LINE-OF-SIGHT REDEPOSITION OF METAL IN A TRENCH

Argon ions remove a thin layer of cobalt from the floor of a trench. The released atoms fly in straight lines. Some leave through the opening, and the rest stick to the sidewalls. Two quantities are derived: the escaping fraction F and the mean sidewall thickness t_m.

1. Premises and notation

Geometry. The trench is infinitely long, with a flat floor of width w and two vertical sidewalls of height d. The aspect ratio is A = d/w.
Coordinates: x runs across the floor (0 ≤ x ≤ w), y along the trench, z upward from the floor. The opening is the plane z = d.

P1. The ions release metal uniformly from the floor. The removed thickness is h, the atomic density of the metal is n, so N₀ = n h atoms leave each unit area of floor.
P2. Emission follows the cosine law: per unit floor area and unit solid angle, N₀ cos θ/π atoms leave at angle θ to the floor normal.
P3. Flight is collisionless and straight.
P4. Every atom that meets a sidewall stays where it lands (unit sticking), and the ions remove nothing from the sidewalls.
P5. Atoms that pass the opening do not return.
P6. The deposit has the same atomic density n as the removed metal.
P7. The outline of the trench is held fixed while the thickness h is emitted.

Normalisation of P2. The hemisphere gives

∫ cos θ dΩ = 2π ∫₀^(π/2) cos θ sin θ dθ = π,

so the emission integrated over all upward directions is N₀, as P1 requires.

2. From three dimensions to the cross-section

Write the unit vector of flight as

u = (cos ψ sin α, sin ψ, cos ψ cos α).

Here ψ is the angle out of the xz plane, and α is the angle between the projected path and the floor normal, positive toward +x. Both run from −π/2 to π/2. They are latitude and longitude about the y axis, so

dΩ = cos ψ dψ dα.

The cosine in the emission law is the z component of u:

cos θ = cos ψ cos α.

Floor, walls and opening do not depend on y. The surface that an atom meets, and the height at which it meets a wall, therefore follow from its starting point x and its projected angle α. The angle ψ can be integrated out. The probability density of α is

p(α) = (1/π) cos α ∫ cos² ψ dψ = (1/π) cos α · (π/2) = (cos α)/2,

with ψ from −π/2 to π/2. Its integral over α is 1.

The probability of a projected angle between α₁ and α₂ is thus

P(α₁, α₂) = (sin α₂ − sin α₁)/2.   (1)

The factor 1/2 belongs to the projected angle. The factor 1/π belongs to the solid angle.

3. Escape from one point of the floor

An atom starts at (x, 0). At the level of the opening its cross-section coordinate is x + d tan α. It escapes if this lies between 0 and w:

−x < d tan α < w − x.

For tan α = b/d, sin α = b/√(b² + d²). Equation (1) gives the escape probability

e(x) = ½ [ (w − x)/√((w − x)² + d²) + x/√(x² + d²) ].   (2)

At either corner:

e(0) = e(w) = 1/[2√(1 + A²)].

At the centre:

e(w/2) = 1/√(1 + 4A²).

The derivative is

e′(x) = (d²/2) [ (x² + d²)^(−3/2) − ((w − x)² + d²)^(−3/2) ].

It is positive for x < w/2 and negative for x > w/2. Escape is least probable from the corners and most probable from the centre.

4. Escaping fraction of the whole floor

Emission is uniform, so F is the mean of e(x) over the floor:

F = (1/w) ∫₀^w e(x) dx.

The substitution x → w − x turns the first term of (2) into the second. The two terms contribute equally, and the factor 1/2 cancels:

F = (1/w) ∫₀^w x/√(x² + d²) dx.

The antiderivative is √(x² + d²). Hence

F = [√(w² + d²) − d]/w,

and division by w gives the first result:

F = √(1 + A²) − A.   (3)

Multiplying and dividing by √(1 + A²) + A gives the equivalent form

F = 1/[√(1 + A²) + A].   (4)

The denominator of (4) increases with A, so F falls as the trench deepens at fixed width. At A → 0, F → 1. Since √(1 + A²) > A, it also follows that A F < 1/2.

Inversion. From (3), F + A = √(1 + A²). Squaring and cancelling A² gives F² + 2(A F) = 1, so

A = (1/F − F)/2.

This is the aspect ratio at which a chosen fraction F, with 0 < F < 1, escapes.

5. Mean sidewall deposit from the atom balance

Take unit length along y.

Atoms emitted by the floor: n h w.
Atoms that escape: n h w F.
Atoms on the two walls together: n h w (1 − F).

The flat floor cannot receive an atom that moves upward in a straight line, so these are all the destinations. By P4 none of the deposited atoms moves on.

Each of the two walls has area d per unit length. With the density of P6, their mean thickness t_m satisfies

n d t_m = n h w (1 − F)/2.

Therefore

t_m = (h/2) (1 − F)/A,

and with (3)

t_m = (h/2) [1 + A − √(1 + A²)]/A.   (5)

The factor 1/2 shares the deposit between the two sidewalls.

A shorter form follows from

[(1 + A)² − (1 + A²)]/2 = A.

Factoring the bracket as a difference of squares gives

[1 + A − √(1 + A²)]/2 = A/[1 + A + √(1 + A²)].

Inserted in (5):

t_m = h/[1 + A + √(1 + A²)].   (6)

Two trends now separate. The fraction captured by the walls, 1 − F, rises with A. The mean thickness t_m falls with A, because the wall area grows faster than the captured amount.

Limits:
A → 0: t_m → h/2.
A → ∞: A t_m → h/2, which means that t_m approaches (h/2)/A.

In the second limit F → 0. Nearly all emitted metal is then shared by two walls, each with A times the floor area.

6. Thickness at each height

The mean hides the distribution over the wall. Consider the right wall, x = w. A floor point at distance s = w − x from it emits an atom at projected angle α > 0. The atom reaches the wall plane at height s/tan α. It lands below height z if

tan α > s/z.

By (1) the probability is

½ [1 − s/√(s² + z²)].

Summing over the floor gives the number of atoms below height z on this wall, per unit length:

M(z) = n h ∫₀^w ½ [1 − s/√(s² + z²)] ds
     = (n h/2) [w + z − √(w² + z²)].   (7)

A layer of local thickness t(z) holds n t(z) dz atoms between z and z + dz. So t(z) = M′(z)/n, and

t(z) = (h/2) [1 − z/√(w² + z²)].   (8)

The left wall has the same profile by reflection.

Foot of the wall, taken as the limit z → 0: t = h/2.
Top of the wall, z = d: t = (h/2) [1 − A/√(1 + A²)].

The slope is

t′(z) = −(h/2) w²/(w² + z²)^(3/2) < 0,

so the deposit thins steadily from foot to top. The foot value h/2 does not depend on A.

The mean of (8) over the wall is

M(d)/(n d) = (h/2) [w + d − √(w² + d²)]/d.

Division of numerator and denominator by w reproduces (5). The profile and the atom balance agree.

7. The same profile from the surface integral

Equation (8) can be obtained without the projected angle. Consider a wall element at height z and a floor element at distance s from the wall, displaced by y along the trench. Their separation r obeys

r² = s² + y² + z².

The line between them makes an angle with cosine z/r to the floor normal, and one with cosine s/r to the wall normal. A unit area of wall at that place subtends the solid angle (s/r)/r² at the floor element. Multiplication by the emission N₀ (z/r)/π gives the arrivals per unit wall area from a unit area of floor:

N₀ z s/(π r⁴).

First integrate over y. With a² = s² + z² and y = a tan ψ,

∫ dy/(a² + y²)² = (1/a³) ∫ cos² ψ dψ = π/(2a³),

where y runs from −∞ to ∞. What remains is

(N₀ z/2) ∫₀^w s ds/(s² + z²)^(3/2) = (N₀ z/2) [1/z − 1/√(w² + z²)].

Division by n, with N₀ = n h, gives (8) again.

8. Where half of the wall deposit lies

Let ζ = z/w. By (7), the share of one wall's deposit found below height z is

[1 + ζ − √(1 + ζ²)]/(1 − F).

Set this share to 1/2 and define q = (1 − F)/2. Then

√(1 + ζ²) = 1 − q + ζ.

Both sides are positive, since q < 1/2. Squaring and cancelling ζ² gives

1 = (1 − q)² + 2(1 − q) ζ.

With 1 − q = (1 + F)/2 the solution is

ζ_half = [4 − (1 + F)²]/[4(1 + F)] = (1 − F)(3 + F)/[4(1 + F)].   (9)

The height z_half = w ζ_half divides the deposit of each wall into two equal amounts.

9. Thickness budgets and repeated cycles

Under P7 every thickness in (5) to (8) is proportional to h. If K cycles each remove h_c from the floor, their deposits add, and h = K h_c is inserted once.

Let t* be the largest deposit allowed. Two different budgets follow.

Limit on the mean: h ≤ t* [1 + A + √(1 + A²)], from (6).
Limit at every height: h/2 ≤ t*, from the foot value h/2.

For A > 0 the bracket exceeds two, so the second budget is the tighter one. A wall that meets a limit on its mean can therefore exceed the same limit at its foot.

If P6 is replaced by a deposit of atomic density n_f, the numbers of atoms are unchanged. Every deposit thickness is then multiplied by n/n_f, and F is unaffected.

10. Numerical illustration: cobalt removed by argon ions

Take a model trench with a cobalt floor, of width w = 20 nm and aspect ratio A = 2. Its depth is d = A w = 40 nm. Argon ions travelling along the trench normal remove h = 1 nm of cobalt from the floor. Cosine emission, unit sticking and the other premises of section 1 are assumed, so the results are those of the model.

Escaping fraction, from (3):
F = √(1 + A²) − A = 0.236.

Fraction captured by the two walls:
1 − F = 0.764.

Mean sidewall deposit, from (5):
t_m = (h/2) (1 − F)/A = 0.191 nm.

Deposit at the foot and at the top, from (8):
t(0) = 0.500 nm, t(d) = 0.0528 nm.

Height that halves the deposit of each wall, from (9):
z_half = 10 nm.

Balance in the cross-section, as area of metal:
emitted, h w = 20 nm²;
escaped, h w F = 4.72 nm²;
on each wall, d t_m = 7.64 nm².
The escaped area and the deposits of the two walls add up to the emitted area.

The two foot deposits together narrow the trench by h, which is 5.0 % of w. Premise P7 leaves this change of outline out of the flight paths.

For this trench the walls capture more cobalt than escapes, and the foot deposit is more than twice the mean.

The thickness of the sidewall deposit at the foot, on average and at the top is plotted against the aspect ratio A, with the removed thickness held at h = 1 nm. The foot value stays at h/2, while the mean and the top value fall as A increases. The mean therefore understates the foot deposit more and more as the trench deepens at fixed width.

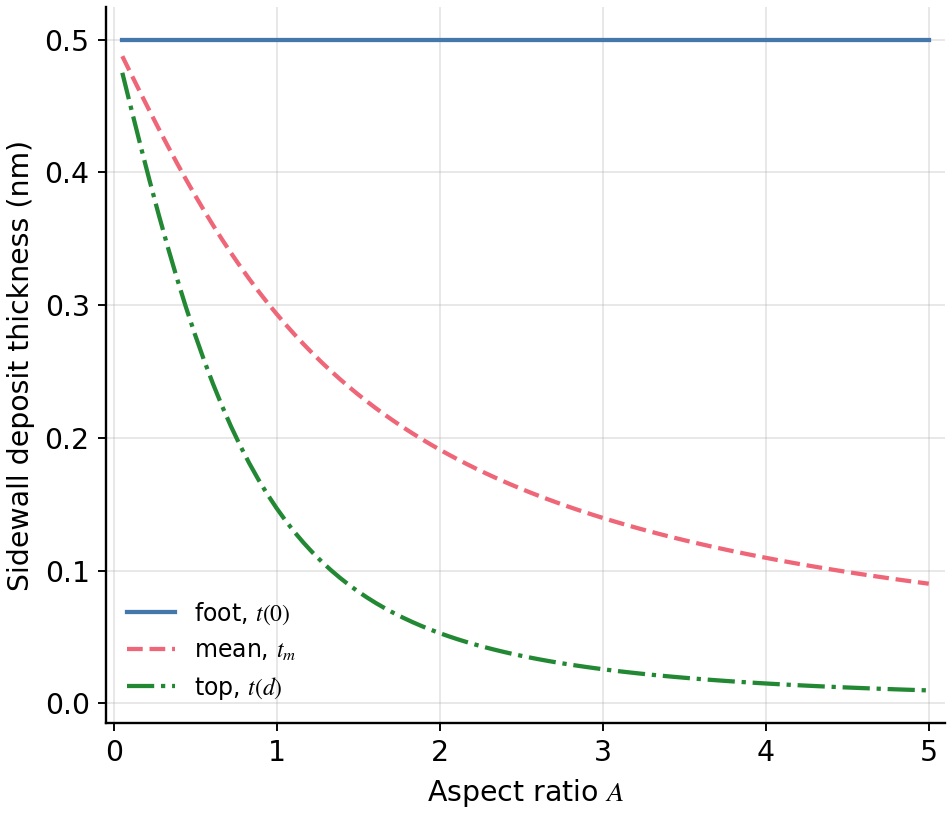

